Channel length, quality factor and tuning ratio of a MOS varactor

1. Model and conventions

Geometry. A metal gate of length L and width W lies on a high-k dielectric above a conducting channel. The coordinate x runs along the channel from −L/2 to L/2. The channel is contacted at both ends, and the two contacts are tied together. The gate is one terminal of the varactor; the joined contacts are the other.

Signal. A d.c. bias selects the state of the device. A small signal Re[V exp(jωt)], with ω = 2πf > 0 and j² = −1, is added on the gate. The contacts are at signal ground. Phasors are peak amplitudes, and * marks the complex conjugate. The letter c denotes a capacitance per area, and e a capacitance per width.

Premises.

P1. The gate is an equipotential and the contacts have no resistance. Nothing varies along the width. Magnetic induction is left out, and the response is taken to first order in V.

P2. The channel is a sheet that obeys Ohm's law with a real, frequency-independent sheet resistance Rs > 0. It carries no d.c. current.

P3. Each element of the sheet couples to the gate through a lossless, frequency-independent differential capacitance c per area. The signal charge of the element is set by the local voltage across c. No current leaks through the dielectric or into the substrate.

P4. Each of the two gate edges has a lossless capacitance e > 0 per unit width. It joins the gate directly to the contact, so its current bypasses the sheet. It depends neither on L nor on the bias.

P5. There are two bias states. In the high state (accumulation) c = cmax. In the low state (depletion) c = cmin, with 0 < cmin < cmax. Each state has its own Rs. In each, Rs and c are uniform along x and independent of L.

A formula written with plain Rs and c holds for either state, with the values of that state.

Local laws. Let φ(x) be the signal potential of the sheet and K(x) its current per width, counted positive along +x. Ohm's law, charge conservation and the contacts give

  dφ/dx = −Rs K,  (1)

  dK/dx = jωc (V − φ),  (2)

  φ(−L/2) = φ(L/2) = 0.  (3)

The current that passes from the gate into the channel leaves through the two ends:

  I_ch = W [K(L/2) − K(−L/2)].  (4)

Terminal quantities. Write the channel admittance as Y_ch = I_ch/V = G + jωC_ch, with G and C_ch real. The edges lie in parallel with it, so the terminal admittance is

  Y = G + jωC_t,  C_t = C_ch + 2eW.  (5)

A quality factor is defined as susceptance over conductance. The intrinsic quality factor Q_ch leaves out the edges, and the terminal quality factor Q_t includes them. The tuning ratio T_ω compares the terminal capacitances of the two states at the working frequency:

  Q_ch = ωC_ch/G,  Q_t = ωC_t/G,  T_ω = C_t(high)/C_t(low).  (6)

Each state has one dimensionless frequency,

  θ = ω Rs c L².  (7)

2. Result to be derived

To leading order in θ, Q_ch and T_ω take the values

  Q_i = 12/(ω Rs c L²),  (8)

  T = (cmax L + 2e)/(cmin L + 2e).  (9)

The relative corrections are of order θ², and the range of validity is θ ≪ π² in both states. A shorter channel has a higher Q_i and a lower T.

3. Route A: the channel as a distributed RC line

Method: solve for the voltage profile at arbitrary frequency, form the admittance, and expand at the end.

A1. Line equation. Let u = (V − φ)/V be the fraction of the signal that lies across c. Differentiate (1) and insert (2):

  d²u/dx² = γ² u,  γ² = jωRs c,  u(±L/2) = 1.  (10)

Take γ as the root with positive real part.

A2. Profile. The general solution is A cosh γx + B sinh γx. Since γ has a real part, neither cosh(γL/2) nor sinh(γL/2) vanishes. The difference of the two boundary conditions gives B = 0, and their sum fixes A:

  u(x) = cosh(γx)/cosh(γL/2).  (11)

A3. Admittance. By (2) and (4), I_ch is jωcWV times the integral of u over the channel. That integral is (2/γ) tanh(γL/2). Hence

  Y_ch = jωcLW (tanh z)/z,  z = γL/2,  z² = jθ/4.  (12)

A4. Real and imaginary parts. Put a = √(θ/2). Then z = (1 + j)a/2 and 1/z = (1 − j)/a. For real α and β,

  tanh(α + jβ) = (sinh 2α + j sin 2β)/(cosh 2α + cos 2β).

With α = β = a/2 this gives

  (tanh z)/z = [(sinh a + sin a) − j(sinh a − sin a)]/[a (cosh a + cos a)].

Multiply by jωcLW and read off the two parts:

  C_ch = cLW η,  η = (sinh a + sin a)/[a (cosh a + cos a)],  (13)

  G = ωcLW (sinh a − sin a)/[a (cosh a + cos a)].  (14)

The common denominator cancels in the quality factor:

  Q_ch = (sinh a + sin a)/(sinh a − sin a).  (15)

So Q_ch depends on ω, Rs, c and L through θ alone, and W has dropped out. Equations (5) and (13), taken in each state, give

  T_ω = (cmax L η_high + 2e)/(cmin L η_low + 2e).  (16)

A5. Expansion. The three combinations have the series

  sinh a + sin a = 2a (1 + a⁴/120 + …),
  sinh a − sin a = (a³/3)(1 + a⁴/840 + …),
  cosh a + cos a = 2 (1 + a⁴/24 + …).

The ratio of the first two is (6/a²)(1 + a⁴/140 + …). The first divided by a times the third is 1 − a⁴/30 + …. With a² = θ/2,

  Q_ch = (12/θ) [1 + θ²/560 + O(θ⁴)],  (17)

  η = 1 − θ²/120 + O(θ⁴).  (18)

The leading term of (17) is (8). Setting η = 1 in (16) gives (9). Neither has a relative correction of first order in θ.

A6. Equivalent circuit. Invert (12) and use z coth z = 1 + z²/3 + O(z⁴):

  1/Y_ch = 1/(jωcLW) + Rs L/(12W) + ….  (19)

To this order the channel is a capacitor cLW in series with one twelfth of the end-to-end resistance Rs L/W. Both elements grow in proportion to L, which gives the L² in (8).

A7. Trend without expansion. Differentiate (15):

  dQ_ch/da = −2h/(sinh a − sin a)²,  h = cosh a sin a − sinh a cos a.

Here h(0) = 0 and dh/da = 2 sinh a sin a, which is positive for 0 < a < π. So h > 0 on this interval. Since a is proportional to L, Q_ch falls steadily with L up to a = π, that is θ = 2π², where Q_ch = 1.

4. Route B: stored energy and Joule loss

Method: express the admittance through energies, find the current by counting charge, and bound the error by an integral inequality. The line equation is not solved, and no result of Route A is used.

B1. Power balance. Multiply the complex conjugate of (2) by V − φ and integrate over the channel:

  ∫(V − φ)(dK*/dx) dx = −jωc ∫|V − φ|² dx.

On the left, the term with V gives V I_ch*/W by (4). Integrate the term with φ by parts. Its boundary part vanishes by (3), and (1) turns the rest into −Rs ∫|K|² dx. Therefore

  V I_ch* = W Rs ∫|K|² dx − jωcW ∫|V − φ|² dx.  (20)

The mean Joule power in the sheet and the mean signal energy stored in c are

  P = (W/2) Rs ∫|K|² dx,  U = (W/4) c ∫|V − φ|² dx.  (21)

Since V I_ch* = (G − jωC_ch)|V|², comparison of real and imaginary parts gives

  G = 2P/|V|²,  C_ch = 4U/|V|²,  Q_ch = 2ωU/P.  (22)

B2. Symmetry. The difference of two solutions with the same V obeys (1)–(3) with V = 0. The real part of (20) then forces K = 0, and (1) with (3) forces φ = 0. The solution is thus unique. Its mirror image, φ(−x) and −K(−x), solves the same problem and must coincide with it. So φ is even, K is odd, and K(0) = 0: no current crosses the middle of the channel.

B3. Counting charge. Take as a working premise |φ| ≪ |V|, so that the full signal lies across c at every point. The part of the gate between 0 and x then holds the signal charge cVx per width. The current that charges it enters the sheet as displacement current. None of it crosses the middle, so all of it passes the section at x:

  K(x) = jωcVx.  (23)

The current rises linearly from zero in the middle to half of the total at each contact.

B4. Loss. Insert (23) into (21). The integral of x² from −L/2 to L/2 is L³/12, so

  P = W Rs ω²c²L³ |V|²/24.  (24)

The 12 in (8) comes from this integral.

B5. Energy. With the same premise the channel stores U = cLW|V|²/4. Each edge has the full voltage V across it and stores eW|V|²/4. The total is

  U_t = (cL + 2e) W |V|²/4.  (25)

Now (22) gives

  Q_ch = 2ω (cLW/4)/(W Rs ω²c²L³/24) = 12/(ω Rs c L²),

which is (8). The terminal capacitance is C_t = 4U_t/|V|² = (cL + 2e)W. Its ratio between the two states is (9).

B6. Consistency of the premise. Integrate (1) with the current (23), starting from a contact:

  φ(x) = (jωRs cV/2)(L²/4 − x²).

The largest value is in the middle, where |φ|/|V| = θ/8. The working premise is consistent for θ ≪ 8. This φ is in quadrature with V, so it changes |V − φ|² in second order.

B7. Scaled equations. The working premise is now dropped, in order to bound the error. Put ξ = x/L, and let a prime denote d/dξ. Define

  p = φ/V,  u = 1 − p,  k = K/(jωcVL),  r = k − ξ.

The approximation of B3 is u = 1 and k = ξ, so p and r are its errors in voltage and in current. Equations (1)–(3) and B2 become

  p′ = −jθk,  k′ = u,  r′ = −p,  p(±1/2) = 0,  r(0) = 0.  (26)

Write ‖g‖² for the integral of |g|² over −1/2 ≤ ξ ≤ 1/2. From (21) and (22),

  C_ch = cLW ‖u‖²,  Q_ch = ‖u‖²/(θ ‖k‖²).  (27)

B8. Two sum rules. Integrate by parts, using (26). The boundary terms vanish because p does:

  ∫u p* dξ = ∫k′ p* dξ = −jθ ‖k‖²,

  ∫k r* dξ = (j/θ) ∫p′ r* dξ = (j/θ) ‖p‖².

Both results are purely imaginary. The cross terms therefore drop out of ‖u + p‖² = 1 and of ‖k − r‖² = ‖ξ‖² = 1/12:

  ‖u‖² + ‖p‖² = 1,  ‖k‖² + ‖r‖² = 1/12.  (28)

So the approximation of B3 overestimates both the stored energy and the loss.

B9. Bounds. Wirtinger's inequality states that a continuously differentiable function g that vanishes at one end of an interval of length ℓ obeys ∫|g|² dξ ≤ (2ℓ/π)² ∫|g′|² dξ. Apply it to each half of the channel, with ℓ = 1/2. The function p vanishes at the outer end of each half and r at the inner end. Adding the halves gives

  ‖p‖ ≤ θ‖k‖/π,  ‖r‖ ≤ ‖p‖/π ≤ θ‖k‖/π².  (29)

By (28), ‖k‖² ≤ 1/12. Hence ‖p‖² ≤ δ, where δ = θ²/(12π²). Insert these bounds into the two sum rules:

  1 − δ ≤ ‖u‖² ≤ 1,  1 ≤ 1/(12‖k‖²) ≤ 1 + θ²/π⁴.

By (27), Q_ch/Q_i is the product of these two bounded quantities. For every θ > 0, therefore,

  1 − δ ≤ Q_ch/Q_i ≤ 1 + θ²/π⁴.  (30)

The edge term in C_t carries no error, so C_t lies between (1 − δ)(cL + 2e)W and (cL + 2e)W. Provided δ < 1 in both states,

  1 − δ_high ≤ T_ω/T ≤ 1/(1 − δ_low).  (31)

These bounds establish (8) and (9) for θ ≪ π². Since π² < 12, δ is smaller than θ²/π⁴, and the relative error of (8) obeys

  |Q_ch/Q_i − 1| ≤ θ²/π⁴ = (12/π²)²/Q_i².

A large Q_i thus guarantees its own accuracy within the model.

B10. Comparison of the routes. The leading terms agree. The correction θ²/560 in (17) lies inside the bounds (30). The capacitance deficit θ²/120 in (18) lies below δ, because π² < 10.

5. The trade-off

This section uses the leading-order results (8) and (9).

Opposite trends. At fixed frequency,

  dQ_i/dL = −2Q_i/L < 0,

  dT/dL = 2e (cmax − cmin)/(cmin L + 2e)² > 0.

Halving L multiplies Q_i by 4. It also halves the bias-dependent capacitance while the edge capacitance stays the same, and T falls.

Terminal quality factor. The edges add susceptance and no loss. From (5) and (6),

  Q_t = Q_i [1 + 2e/(cL)].  (32)

Both factors grow as L shrinks, so Q_t follows the same trend as Q_i.

Natural length. Define T∞ = cmax/cmin and L0 = 2e/cmin. At L = L0 the edges hold half of the low-state capacitance. Equation (9) becomes

  T = 1 + (T∞ − 1) L/(L + L0).  (33)

This function rises from 1 at L = 0 towards T∞, and is halfway there at L0.

Eliminating the length. For a chosen ratio with 1 < T < T∞, solve (9) for L:

  L = 2e (T − 1)/(cmax − T cmin).  (34)

Insert this into (8):

  Q_i = 3 (cmax − T cmin)²/[ω Rs c e² (T − 1)²].  (35)

Equation (35) is the trade-off curve, with L as the parameter that moves along it. Three consequences follow.

(a) Along the curve, d ln Q_i/d ln(T − 1) = −2(1 + L/L0). A given fractional gain in T − 1 costs a larger fraction of Q_i the longer the channel is.

(b) At fixed T, L is proportional to e and Q_i to 1/e². Halving the edge capacitance multiplies Q_i by 4 at the same tuning ratio.

(c) Let cmax rise, with cmin, e and Rs held fixed. At fixed L the high-state Q_i falls as 1/cmax. At fixed T it is proportional to (cmax − T cmin)²/cmax, whose derivative with respect to cmax is 1 − (T cmin/cmax)² > 0. A larger cmax thus raises Q_i at fixed tuning ratio, because the shorter channel it allows outweighs the added capacitance per area.

Design window. Require T ≥ T_r, with 1 < T_r < T∞, and Q_i ≥ Q_r in both states. Let m be the larger of the two products Rs c; that state has the lower Q_i. The two requirements bound L from opposite sides:

  L_T ≤ L ≤ L_Q,
  L_T = 2e (T_r − 1)/(cmax − T_r cmin),  L_Q = √[12/(ω m Q_r)].  (36)

L_T does not depend on frequency, while L_Q falls as 1/√f. The window closes when they meet, at

  f_c = 6/(π m Q_r L_T²).  (37)

6. A model high-k metal-gate varactor at 100 GHz

The following parameters are assumed, and all results in this section belong to the model: cmax = 25 fF/µm², cmin = 5 fF/µm², e = 0.25 fF/µm, Rs = 1000 Ω per square in the high state and Rs = 3000 Ω per square in the low state.

They give T∞ = 5 and L0 = 100 nm. The product Rs c is 25 ps/µm² in the high state and 15 ps/µm² in the low state. The high state has the larger product and so limits Q_i.

In the table, θ and the quality factors refer to the high state. Q_i comes from (8), Q_ch from (15), Q_t from (32), T from (9) and T_ω from (16).

  L (nm) | θ | Q_i | Q_ch | Q_t | T | T_ω
  50 | 0.0393 | 306 | 306 | 428 | 2.33 | 2.33
  100 | 0.157 | 76.4 | 76.4 | 91.7 | 3 | 3.00
  200 | 0.628 | 19.1 | 19.1 | 21.0 | 3.67 | 3.66
  400 | 2.51 | 4.77 | 4.83 | 5.01 | 4.20 | 4.06

Shortening the channel from 400 nm to 50 nm multiplies Q_i by 64 and lowers T from 4.20 to 2.33.

The longest channel has the largest θ. There Q_ch exceeds Q_i by 1.1 %, against the 6.5 % allowed by (30). T_ω lies below T by 3.3 %, against the 5.3 % allowed by (31).

Now require T_r = 3.5 and Q_r = 20. Equation (36) gives the window

  167 nm ≤ L ≤ 195 nm.

At its short end Q_i = 27.5, and at its long end T = 3.65. Throughout the window the relative error of (8) is bounded by 0.37 %. By (37) the window closes at f_c = 138 GHz.

For consequence (c), raise cmax to an assumed 30 fF/µm² and keep the other parameters. The required tuning ratio is then reached at L = 100 nm, where the high-state Q_i is 63.7 instead of 27.5.

Eliminating the length gave the trade-off curve (35), plotted here for the high state at 100 GHz with cmax = 25 and 30 fF/µm² and the other parameters unchanged. The channel lengthens from left to right, and the design window is the part of each curve above Q_r = 20 and to the right of T_r = 3.5; the larger cmax raises the curve and widens that part. The points are the full results Q_ch and T_ω of the table, for cmax = 25 fF/µm², and only the one for L = 400 nm departs appreciably from its curve.

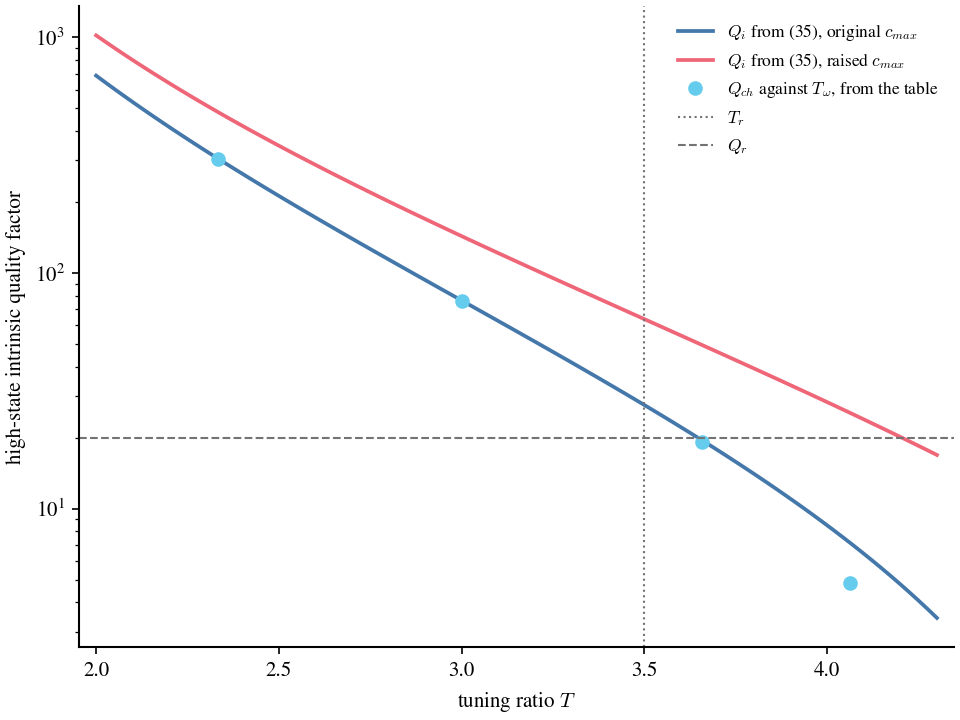

7. What each route assumes

Both routes. Each starts from the local laws (1)–(3) and the definitions (4)–(6), and so from P1–P5. By these premises the Joule heat in the sheet is the whole loss of the device. The routes are independent in method and share the model.

Route A.

• It needs Rs and c constant along x from the first step. This makes (10) an equation with constant coefficients and gives the profile (11).

• It needs no separate symmetry argument, since the even profile follows from the two boundary conditions.

• It assumes nothing about the size of θ in (11)–(16), which hold for every θ > 0. Small θ enters in the expansions of A5 and A6.

• It yields the coefficients of the corrections, and the fall of Q_ch with L up to θ = 2π².

Route B.

• The power balance needs the local laws and grounded contacts, with Rs and c real. It holds at every frequency, and it also holds for Rs and c that vary with x if they are kept inside the integrals.

• The condition K(0) = 0 follows from mirror symmetry of the device about its middle. Uniformity is more than this step requires.

• The linear current (23) needs uniform c and the working premise |φ| ≪ |V|.

• The bounds (30) and (31) replace that premise by a proof. They use uniform Rs and c and Wirtinger's inequality, and they give intervals for the errors instead of their coefficients.

Steps B1–B5 therefore carry over to a sheet resistance Rs(x) that is even in x, with c uniform and |φ| ≪ |V|. The loss integral then gives (8) with Rs replaced by

  R_eff = (12/L³) ∫Rs(x) x² dx.

The two outer quarters of the channel, |x| > L/4, carry 7/8 of the weight in this average.

The factor 12. In both routes it rests on the two contacts in (3). With one contact removed, K vanishes at the free end, as it does in the middle of a channel contacted at both ends. The device is then one half of such a channel of length 2L. Replacing L by 2L in (8) gives Q_i = 3/(ω Rs c L²), a quarter of the value with two contacts.

The trade-off. In both routes it rests on P4 and P5: e is positive, and e, Rs, cmax and cmin do not change with L. For e = 0, (9) gives T = cmax/cmin at every length, and shortening the channel raises Q_i at no cost in T. For e > 0, the two are tied together by (35).